# Moisture front in a low-k film with saturable trapping

Water that diffuses into a film and binds to a limited number of sites fills those sites from the exposed edge inward. When binding is fast and irreversible and the sites greatly outnumber the mobile molecules, the filled zone ends in a sharp front whose depth grows as the square root of time.

## Premises

1. The film occupies $x\ge 0$, with its exposed edge at $x=0$. It lies between a substrate and a cap that are both impermeable, and it is uniform, so concentrations depend on the depth $x$ and the time $t$ alone. All concentrations are numbers per unit volume of film.
2. Mobile water, of concentration $c$, obeys Fick's law $J=-D\,\partial c/\partial x$. The flux $J$ is positive into the film, and the diffusivity $D$ is constant.
3. The film contains immobile trap sites of uniform density $N$, each able to hold one molecule. Bound water, of concentration $b$, forms at the rate $Kc(N-b)$ with a constant $K$, and it is not released.
4. The film is dry at $t=0$. For $t>0$ the air holds the mobile concentration just inside the edge at $c(0,t)=c_0$. Far from the edge, $c$ and $b$ vanish.

We write $\varepsilon=c_0/N$ for the ratio of the edge concentration to the trap density.

## Step 1. Count the water

> **Predict.** Binding moves a molecule from the mobile population to the bound one. Does $K$ appear in the balance for the total $c+b$?

It does not. The total in a thin slice changes by the difference between the fluxes through its two faces, so $\partial(c+b)/\partial t=-\partial J/\partial x$. Premises 2 and 3 then give

$$\frac{\partial (c+b)}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad \frac{\partial b}{\partial t}=Kc\,(N-b). \tag{1}$$

At fixed $x$, the second equation says that $\ln(N-b)$ falls at the rate $Kc$. Starting from $b=0$,

$$b=N\left(1-e^{-Ku}\right),\qquad u(x,t)=\int_0^t c(x,t')\,dt'. \tag{2}$$

We call $u$ the exposure of the sites at depth $x$.

## Step 2. Let binding be instantaneous

> **Predict.** What shape does the profile of bound water take as $K\to\infty$?

It becomes a step. By (2), every place with a nonzero exposure has $b=N$ in this limit. A finite uptake of water can fill the sites to a finite depth, which we call $x_f(t)$. Beyond that depth the film is dry, with $c=b=0$.

Behind the front $b$ is constant, so (1) reduces to

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=c_0,\qquad c(x_f,t)=0. \tag{3}$$

The last condition holds because a jump in $c$ at the front would drive an infinite flux.

To advance by $dx_f$, the front must fill $N\,dx_f$ sites per unit area. The flux arriving from behind supplies $J\,dt$ molecules per unit area. Equating the two gives

$$N\frac{dx_f}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x_f},\qquad x_f(0)=0. \tag{4}$$

## Step 3. Find the front for abundant traps

> **Predict.** Suppose the front moves so slowly that the mobile water behind it keeps a steady profile. What is that profile, and how does the flux change as the front goes deeper?

Dropping $\partial c/\partial t$ from (3) leaves $\partial^2c/\partial x^2=0$, so the profile is the straight line $c=c_0(1-x/x_f)$. Its flux, $Dc_0/x_f$, falls as the filled zone lengthens. Equation (4) becomes

$$N x_f\frac{dx_f}{dt}=Dc_0 .$$

Integration from $x_f(0)=0$ gives $Nx_f^2/2=Dc_0t$. We denote this approximate front position by $x_0$:

$$x_0=\sqrt{\frac{2Dc_0t}{N}}. \tag{5}$$

The diffusion time across the filled zone is $x_0^2/D=2\varepsilon t$. It is short compared with the elapsed time $t$ when $\varepsilon\ll1$, so the supposition of a steady profile is consistent under that condition.

## Step 4. Restore the time derivative

> **Predict.** Equations (3) and (4) contain no fixed length. Which combination of $x$ and $t$ should the profile depend on?

The length that can be formed from $D$ and $t$ is $\sqrt{Dt}$. We therefore try

$$c=c_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad x_f=2\lambda\sqrt{Dt},$$

with a constant $\lambda$. Since $\partial c/\partial t=-c_0\eta f'/(2t)$ and $D\,\partial^2c/\partial x^2=c_0f''/(4t)$, equation (3) becomes $f''=-2\eta f'$. Hence $f'\propto e^{-\eta^2}$. A second integration, with $f(0)=1$ and $f(\lambda)=0$, gives

$$c=c_0\left(1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right),\qquad \operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-v^2}dv. \tag{6}$$

Substituting into (4),

$$N\lambda\sqrt{\frac Dt}=c_0\sqrt{\frac Dt}\;\frac{e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}.$$

The time cancels, which confirms the trial form and leaves

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon. \tag{7}$$

The left side rises monotonically from zero to infinity, so each $\varepsilon$ has one positive root. For small $\lambda$ the left side is $2\lambda^2+\tfrac43\lambda^4+\dots$, and inverting the series gives $2\lambda^2=\varepsilon(1-\varepsilon/3+\dots)$. Because $x_f^2/x_0^2=2\lambda^2/\varepsilon$,

$$x_f=x_0\left(1-\frac{\varepsilon}{6}+\dots\right).$$

Equation (5) is thus the leading term for small $\varepsilon$.

## Step 5. Bound the error

> **Predict.** Some of the water that enters stays mobile behind the front. For arbitrary $\varepsilon$, does $x_0$ overestimate or underestimate the depth?

To decide, take the first moment of all the water in the film:

$$Q=\int_0^\infty x\,(c+b)\,dx=\frac{Nx_f^2}{2}+\int_0^{x_f}x\,c\,dx .$$

Differentiate with respect to time. The moving upper limit contributes nothing, because $c=0$ there. Using (3) and integrating by parts,

$$\frac{dQ}{dt}=Nx_f\frac{dx_f}{dt}+D\left[x\frac{\partial c}{\partial x}-c\right]_0^{x_f}=Dc_0 ,$$

where (4) cancels the two terms at the front. Since $Q(0)=0$, we have $Q=Dc_0t=Nx_0^2/2$, that is,

$$\frac N2\left(x_0^2-x_f^2\right)=\int_0^{x_f}x\,c\,dx .$$

The integral is positive, so $x_0$ overestimates the depth. The profile is also convex, since $f''=-2\eta f'>0$ for $\eta>0$. It therefore lies below the line $c_0(1-x/x_f)$, for which the integral equals $c_0x_f^2/6$. This gives $x_0^2<x_f^2(1+\varepsilon/3)$, and so

$$\frac{x_0}{\sqrt{1+\varepsilon/3}}<x_f<x_0. \tag{8}$$

Because $(1+\varepsilon/3)^{-1/2}>1-\varepsilon/6$, the shortfall $1-x_f/x_0$ is less than $\varepsilon/6$.

The ratio $x_f/x_0=\lambda\sqrt{2/\varepsilon}$ for instantaneous binding, with $\lambda$ from (7), is plotted against $\varepsilon$ together with the two bounds of (8). For $\varepsilon\ll1$ it stays close to 1 and nearly coincides with the lower bound. At $\varepsilon=1$ it is still 0.88, but it falls well below that for larger $\varepsilon$, where much of the water that enters stays mobile.

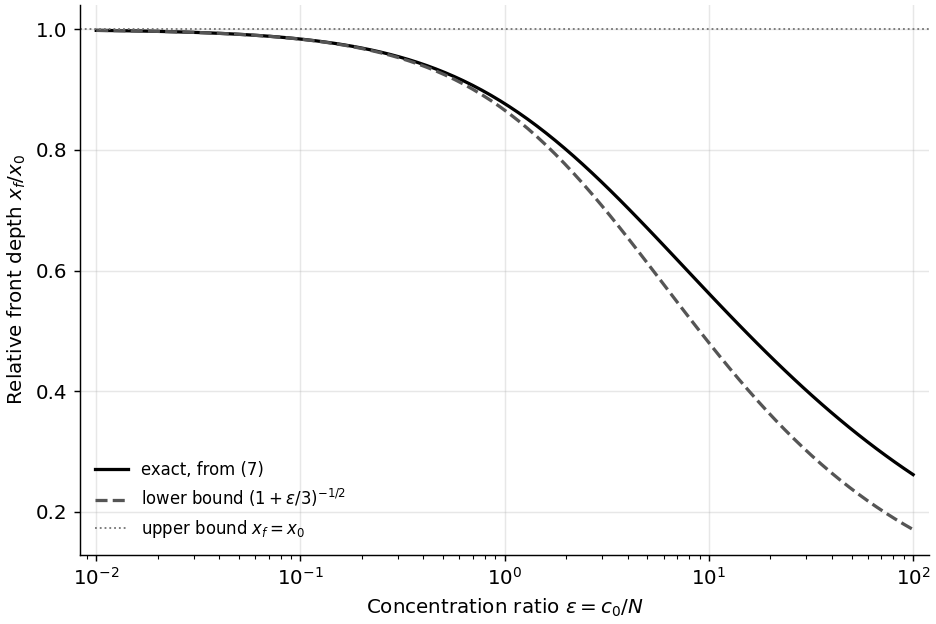

## Step 6. Decide how fast binding must be

> **Predict.** A mobile molecule among empty sites is captured in a time $1/(KN)$. An empty site at the edge is filled in a time $1/(Kc_0)$. Which of these must $t$ greatly exceed for the front to be sharp?

Return to finite $K$. Integrating the first equation of (1) over time from the dry state gives $c+b=D\,\partial^2u/\partial x^2$. For $\varepsilon\ll1$ we drop $c$ beside $b$ and check this afterwards. Define

$$\theta=Ku,\qquad \ell=\sqrt{\frac{D}{KN}},\qquad \tau=Kc_0t .$$

With (2), the problem becomes

$$\ell^2\frac{\partial^2\theta}{\partial x^2}=1-e^{-\theta},\qquad \theta(0,t)=\tau .$$

Multiply by $\partial\theta/\partial x$ and integrate inward from large $x$, where $\theta$ and its slope vanish. Taking the root for which $\theta$ decreases with depth,

$$\ell\,\frac{\partial\theta}{\partial x}=-g(\theta),\qquad g(\theta)=\sqrt{2\left(\theta-1+e^{-\theta}\right)} .$$

Separating variables gives the depth at which the filled fraction is $b/N=1-e^{-\theta}$:

$$x=\ell\int_\theta^\tau\frac{ds}{g(s)}. \tag{9}$$

For large $s$, the difference $1/g(s)-1/\sqrt{2s}$ falls as $s^{-3/2}$, so its integral converges. At fixed $\theta$ and large $\tau$, the depth (9) therefore differs from $\ell\sqrt{2\tau}$ by a bounded multiple of $\ell$. Since $\ell\sqrt{2\tau}=x_0$, we recover (5), with $K$ cancelling.

Define the front width $w$ as the distance between the filled fractions $9/10$ and $1/10$. Once $\tau>\ln10$, equation (9) gives

$$w=A\ell,\qquad A=\int_{\ln(10/9)}^{\ln 10}\frac{ds}{g(s)},\qquad \frac{w}{x_0}=\frac{A}{\sqrt{2\tau}}. \tag{10}$$

Numerical integration gives $A$ = 3.45. The width stays constant while the depth grows, and the front is sharp when $\tau\gg1$. The time to be exceeded is thus the filling time $1/(Kc_0)$.

It remains to check the dropped term. Differentiating (9) in time at fixed $x$, with $\partial\theta/\partial t=Kc$, gives $c=c_0\,g(\theta)/g(\tau)$. Also $b=Ng(\theta)g'(\theta)$, so $c/b=\varepsilon/[g(\tau)g'(\theta)]$. The slope $g'$ decreases with $\theta$, because $g^3g''=-2e^{-\theta}(\sinh\theta-\theta)<0$. The ratio $c/b$ is therefore largest at the edge, where it equals $\varepsilon/(1-e^{-\tau})$. This is small when $\varepsilon\ll1$ and $\tau\gg1$.

## Result

Under premises 1 to 4, the filled zone ends in a sharp front at

$$\boxed{x_f\simeq\sqrt{\frac{2Dc_0t}{N}}\qquad\text{for}\quad c_0\ll N\quad\text{and}\quad Kc_0t\gg1 .}$$

Solving for the time, the front reaches a depth $L$ at $t_L\simeq NL^2/(2Dc_0)$.

## Numerical illustration: one week in a cleanroom

A capped spin-on silsesquioxane film with one exposed edge is stored in a cleanroom at constant temperature and humidity for one week, $t$ = 604800 s. The nearest pair of wires lies at $L$ = 200 µm from the edge. We represent the film by a model with the following assumed parameters, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Diffusivity of mobile water, $D$ | 10⁻⁸ cm²/s |
| Mobile concentration at the edge, $c_0$ | 10¹⁸ cm⁻³ |
| Trap density, $N$ | 10²⁰ cm⁻³ |
| Binding constant, $K$ | 10⁻²⁰ cm³/s |

> **Predict.** The free diffusion length $\sqrt{Dt}$ is 778 µm, which exceeds $L$. Does the front reach the wires within the week?

Both conditions of the result are met, with $\varepsilon$ = 0.010 and $\tau$ = 6048. Equation (5) gives

$x_0$ = **110 µm**,

so the front stops short of the wires.

For instantaneous binding, the root of (7) is $\lambda$ = 0.07059. It places the front 0.166 % short of $x_0$, within the bound $\varepsilon/6$ = 0.167 % that follows from (8).

For the assumed finite $K$, the length $\ell$ is 1 µm. Equation (9) with $\theta=\ln2$ puts the half-filled point 0.170 µm short of $x_0$. Equation (10) gives a width of 3.45 µm, or 3.13 % of the depth.

Without traps, the equation for $f$ in Step 4 with $f(\infty)=0$ gives $c=c_0(1-\operatorname{erf}\eta)$, and the mobile concentration at the wires would reach 85.6 % of $c_0$ within the week. With traps, the front of the model reaches the wires after $t_L$ = 23.1 days.